\section*{Methyl flux to a growing diamond film}

\subsection*{Problem}

A diamond film grows from methyl radicals that diffuse through a carrier gas. The growth rate is to be found from the methyl density in the gas and from the sticking coefficient $s$, the fraction of arriving radicals that the film removes. The wall law must remain usable when $s$ is large.

\textbf{Conditions.} The gas and the film are at $T=$ 1200 K. The methyl partial pressure is $p_b=$ 0.8 Pa at a plane $L=$ 5 mm above the film. The mass of a methyl radical is $m=$ 15.035 amu.

\textbf{Model parameters.} The sticking coefficient is assumed to be $s=$ 0.1. The diffusion coefficient of methyl in the carrier gas is assumed to be $D=$ 200 cm$^2$/s. The film is assumed to hold $N_f=$ 180 carbon atoms per nm$^3$. The computed fluxes and growth rates therefore belong to this model film.

\textbf{Premises.} Methyl is dilute, and the carrier gas has no net velocity between the plane and the film. The temperature there is uniform, the state is steady, and methyl neither forms nor disappears in the gas. Each removed radical leaves one carbon atom in the film. Radicals that are not removed return to the gas, and the film emits no others.

\textbf{Tasks.}
\begin{enumerate}
\item Derive the net methyl flux $J$ at the wall in terms of $s$ and the gas-side density $n_w$.
\item Join this law to diffusion across the distance $L$ and calculate the growth rate.
\item Compare the result with that of the uncorrected law $J=s\,n_w\bar v/4$, for the assumed $s$ and for $s=1$.
\item In a made-up test run the film grows at 0.95 nm/s, while the methyl partial pressure extrapolated to the wall is 0.085 Pa. Find $s$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{1. The flux law at the wall}

Let $z$ point from the wall into the gas, and count $J$ as positive toward the wall. The density $n_w$ is the continuum density profile extrapolated to $z=0$. The velocity distribution in the gas is modelled as a Maxwellian with an added part that is odd in $c_z$:
\begin{equation}
f(\mathbf c)=f_M(c)\,\bigl[1-\beta(c)\,c_z\bigr],\qquad
f_M(c)=n_w\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-mc^2/(2kT)} .
\end{equation}
Here $c$ is the speed and $\beta(c)$ depends on the speed alone. The odd part adds nothing to the density, since its integral over all velocities vanishes. The closure premise is that this continuum form, extended to the wall, supplies the two one-way fluxes there.

The one-way fluxes toward and away from the wall are
\begin{equation}
\Gamma_-=\int_{c_z<0}|c_z|\,f\,d^3c,\qquad
\Gamma_+=\int_{c_z>0}c_z\,f\,d^3c,\qquad
J=\Gamma_--\Gamma_+ .
\end{equation}
The Maxwellian part contributes the same amount to each:
\begin{equation}
n_w\sqrt{\frac{m}{2\pi kT}}\int_0^\infty c_z\,e^{-mc_z^2/(2kT)}\,dc_z
=n_w\sqrt{\frac{kT}{2\pi m}}=\frac{n_w\bar v}{4},
\qquad \bar v=\sqrt{\frac{8kT}{\pi m}} .
\end{equation}
The odd part of $f$, multiplied by $c_z$, gives an integrand that is even in $c_z$. It therefore adds to $\Gamma_-$ the same amount that it takes from $\Gamma_+$. The difference of the two fluxes is $J$, so this amount is $J/2$:
\begin{equation}
\Gamma_-=\frac{n_w\bar v}{4}+\frac J2,\qquad
\Gamma_+=\frac{n_w\bar v}{4}-\frac J2 .
\end{equation}
The wall removes the fraction $s$ of the arriving flux, which means $J=s\,\Gamma_-$. Inserting $\Gamma_-$ gives
\begin{equation}
J\left(1-\frac s2\right)=s\,\frac{n_w\bar v}{4}
\quad\Longrightarrow\quad
J=\frac{s}{1-s/2}\,\frac{n_w\bar v}{4} .
\end{equation}

The uncorrected law sets $\Gamma_-=n_w\bar v/4$ and so omits the term $J/2$. At equal $n_w$ the corrected flux is larger by the factor $1/(1-s/2)$. For $s=1$ this factor is 2. Then $\Gamma_+=0$, and the whole net flux $n_w\bar v/2$ is carried by arriving radicals.

\textbf{Check by a second closure.} Let the arriving radicals fill half of a Maxwellian of full density $n_i$, and let the returning ones fill the other half of a Maxwellian of density $(1-s)n_i$ at the same temperature. The density at the wall is then
\begin{equation}
n_w=\frac{n_i}{2}+\frac{(1-s)n_i}{2}=n_i\left(1-\frac s2\right),
\end{equation}
and the net flux is $J=s\,n_i\bar v/4$. Eliminating $n_i$ gives the same law.

\subsubsection*{2. Diffusion to the wall and growth rate}

Without reactions in the gas, the steady flux is the same at every height, and the density profile is linear:
\begin{equation}
J=\frac{D}{L}\,(n_b-n_w),\qquad n_b=\frac{p_b}{kT} .
\end{equation}
The wall law gives $n_w=J\,(1-s/2)\,4/(s\bar v)$. Substitution into the diffusion law yields
\begin{equation}
J=\frac{n_b}{\dfrac LD+\dfrac{4}{s\bar v}-\dfrac{2}{\bar v}} .
\end{equation}
The denominator is a sum of transport resistances, each in s/m. The wall correction subtracts the resistance $2/\bar v$, which does not depend on $s$.

The mean thermal speed is
\begin{equation}
\bar v=\sqrt{\frac{8kT}{\pi m}}=1300\ \mathrm{m/s},
\end{equation}
and the density at the upper plane is $n_b=$ 4.83 × 10¹³ cm$^{-3}$. The relation $D=\lambda\bar v/3$, used here to define a mean free path, gives $\lambda=$ 0.0462 mm. This is less than one fiftieth of $L$, in keeping with a continuum description of the gas between the plane and the film.

The three resistances are
\begin{align}
\frac LD&=0.25000\ \mathrm{s/m},\\
\frac{4}{s\bar v}&=0.03077\ \mathrm{s/m},\\
\frac{2}{\bar v}&=0.00154\ \mathrm{s/m}.
\end{align}
The first two minus the third give 0.27923 s/m. The methyl flux is therefore
\begin{equation}
J=172.9\ \mathrm{nm^{-2}\,s^{-1}} .
\end{equation}
Each removed radical adds one carbon atom, so the film thickness grows at the rate
\begin{equation}
G=\frac{J}{N_f}=0.9607\ \mathrm{nm/s} .
\end{equation}

The wall density follows from the diffusion law as $n_w=n_b-JL/D=$ 5.05 × 10¹² cm$^{-3}$. It permits a check of the flux balance. The Maxwellian term is
\begin{equation}
\frac{n_w\bar v}{4}=1643\ \mathrm{nm^{-2}\,s^{-1}},
\end{equation}
and half the net flux is 86.46 nm$^{-2}$ s$^{-1}$. Their sum is the arriving flux $\Gamma_-=$ 1729 nm$^{-2}$ s$^{-1}$. The ratio $J/\Gamma_-$ is 0.100, which returns the assumed sticking coefficient.

\subsubsection*{3. What the correction changes}

Two comparisons must be kept apart. At a fixed wall density $n_w$, the correction multiplies the flux by $1/(1-s/2)$. For the assumed $s$ this raises it by 5.26 percent, and for $s=1$ it doubles it.

At a fixed density $n_b$ above the film, the wall density adjusts to the flux. With $J_0$ for the flux that the uncorrected law gives,
\begin{equation}
J_0=\frac{n_b}{\dfrac LD+\dfrac{4}{s\bar v}},\qquad
\frac{J}{J_0}-1=\frac{2/\bar v}{\dfrac LD+\dfrac{4}{s\bar v}-\dfrac{2}{\bar v}} .
\end{equation}
For the assumed $s$, the uncorrected growth rate is 0.9554 nm/s, and the correction raises it by 0.551 percent. The relative change grows with $s$, because the denominator falls as $s$ rises. Its largest value for $0<s\le1$ is therefore reached at $s=1$:
\begin{equation}
\left.\frac{J}{J_0}-1\right|_{s=1}=\frac{1}{1+\bar vL/(2D)} .
\end{equation}
In this model it equals 0.612 percent. The factor of two at fixed $n_w$ thus becomes a much smaller change at fixed $n_b$, since the diffusion resistance $L/D$ enters both fluxes.

The sticking coefficient $s$ is varied up to 1 in the plot of the flux ratio $J/J_0$, with $T=$ 1200 K, $L=$ 5 mm and $D=$ 200 cm$^2$/s held fixed. At fixed $n_w$ the ratio climbs to 2, while at fixed $n_b$ it stays close to 1 over the whole range.

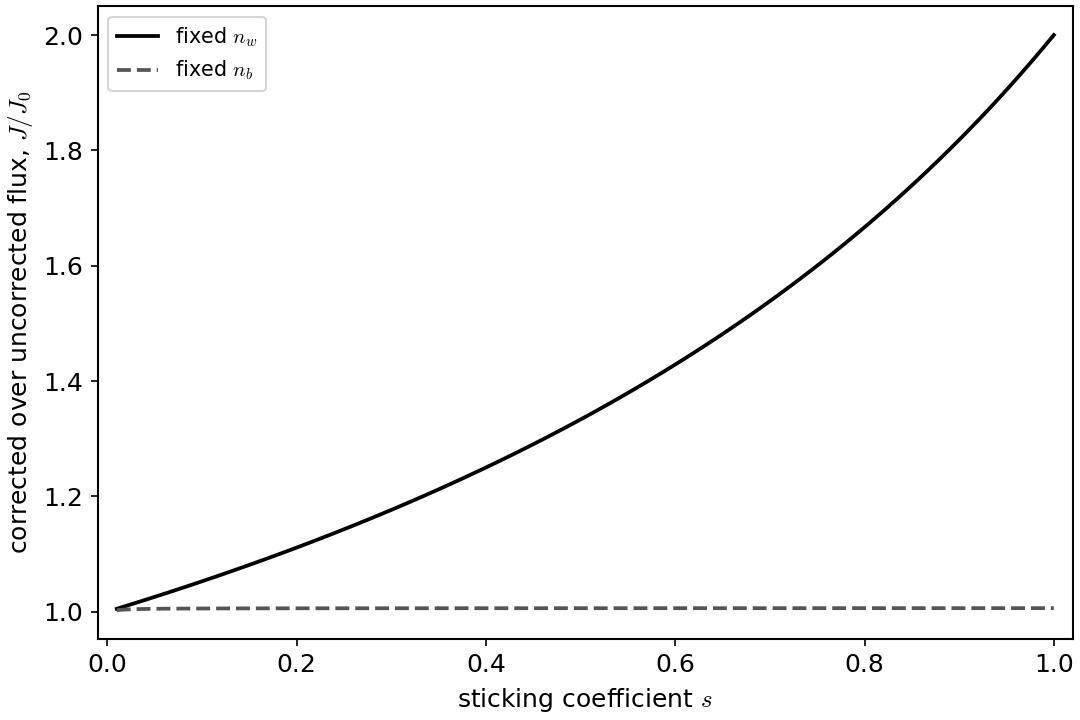

The table applies the same formulas to other sticking coefficients, with all other data unchanged.

\begin{center}
\begin{tabular}{cccc}
\hline
$s$ & $J/J_0$ at fixed $n_w$ & $J$ at fixed $n_b$ (nm$^{-2}$ s$^{-1}$) & $J/J_0$ at fixed $n_b$\\
\hline
0.02 & 1.0101 & 120.0 & 1.0038\\
0.1 & 1.0526 & 172.9 & 1.0055\\
0.5 & 1.3333 & 189.6 & 1.0060\\
1 & 2 & 192.0 & 1.0061\\
\hline
\end{tabular}
\end{center}

\subsubsection*{4. Sticking coefficient from the test run}

The readings give a flux and a wall density. The growth rate $G_r$ corresponds to
\begin{equation}
J_r=N_fG_r=171.0\ \mathrm{nm^{-2}\,s^{-1}},
\end{equation}
and the extrapolated partial pressure corresponds to $n_r=p_r/(kT)=$ 5.13 × 10¹² cm$^{-3}$. The uncorrected law would interpret these readings as an apparent sticking coefficient
\begin{equation}
s_a=\frac{4J_r}{n_r\bar v}=0.1026 .
\end{equation}
By the corrected law, this ratio equals $s/(1-s/2)$. Solving for $s$ gives
\begin{equation}
s=\frac{s_a}{1+s_a/2}=0.09756 .
\end{equation}
The apparent value exceeds the corrected one by 5.13 percent. For a wall that removes every arriving radical, $s_a$ would be 2, which cannot be a probability. The corrected formula returns $s=1$ for that case.

\subsection*{Answer}

The wall law is $J=[s/(1-s/2)]\,n_w\bar v/4$, with $n_w$ the continuum density extrapolated to the wall. With the assumed parameters the model film grows at 0.961 nm/s. The test run gives $s=$ 0.0976. When the density at the wall is the datum, the correction enters through the full factor $1/(1-s/2)$. When the density above a diffusion layer is the datum, it enters by subtracting $2/\bar v$ from the total resistance.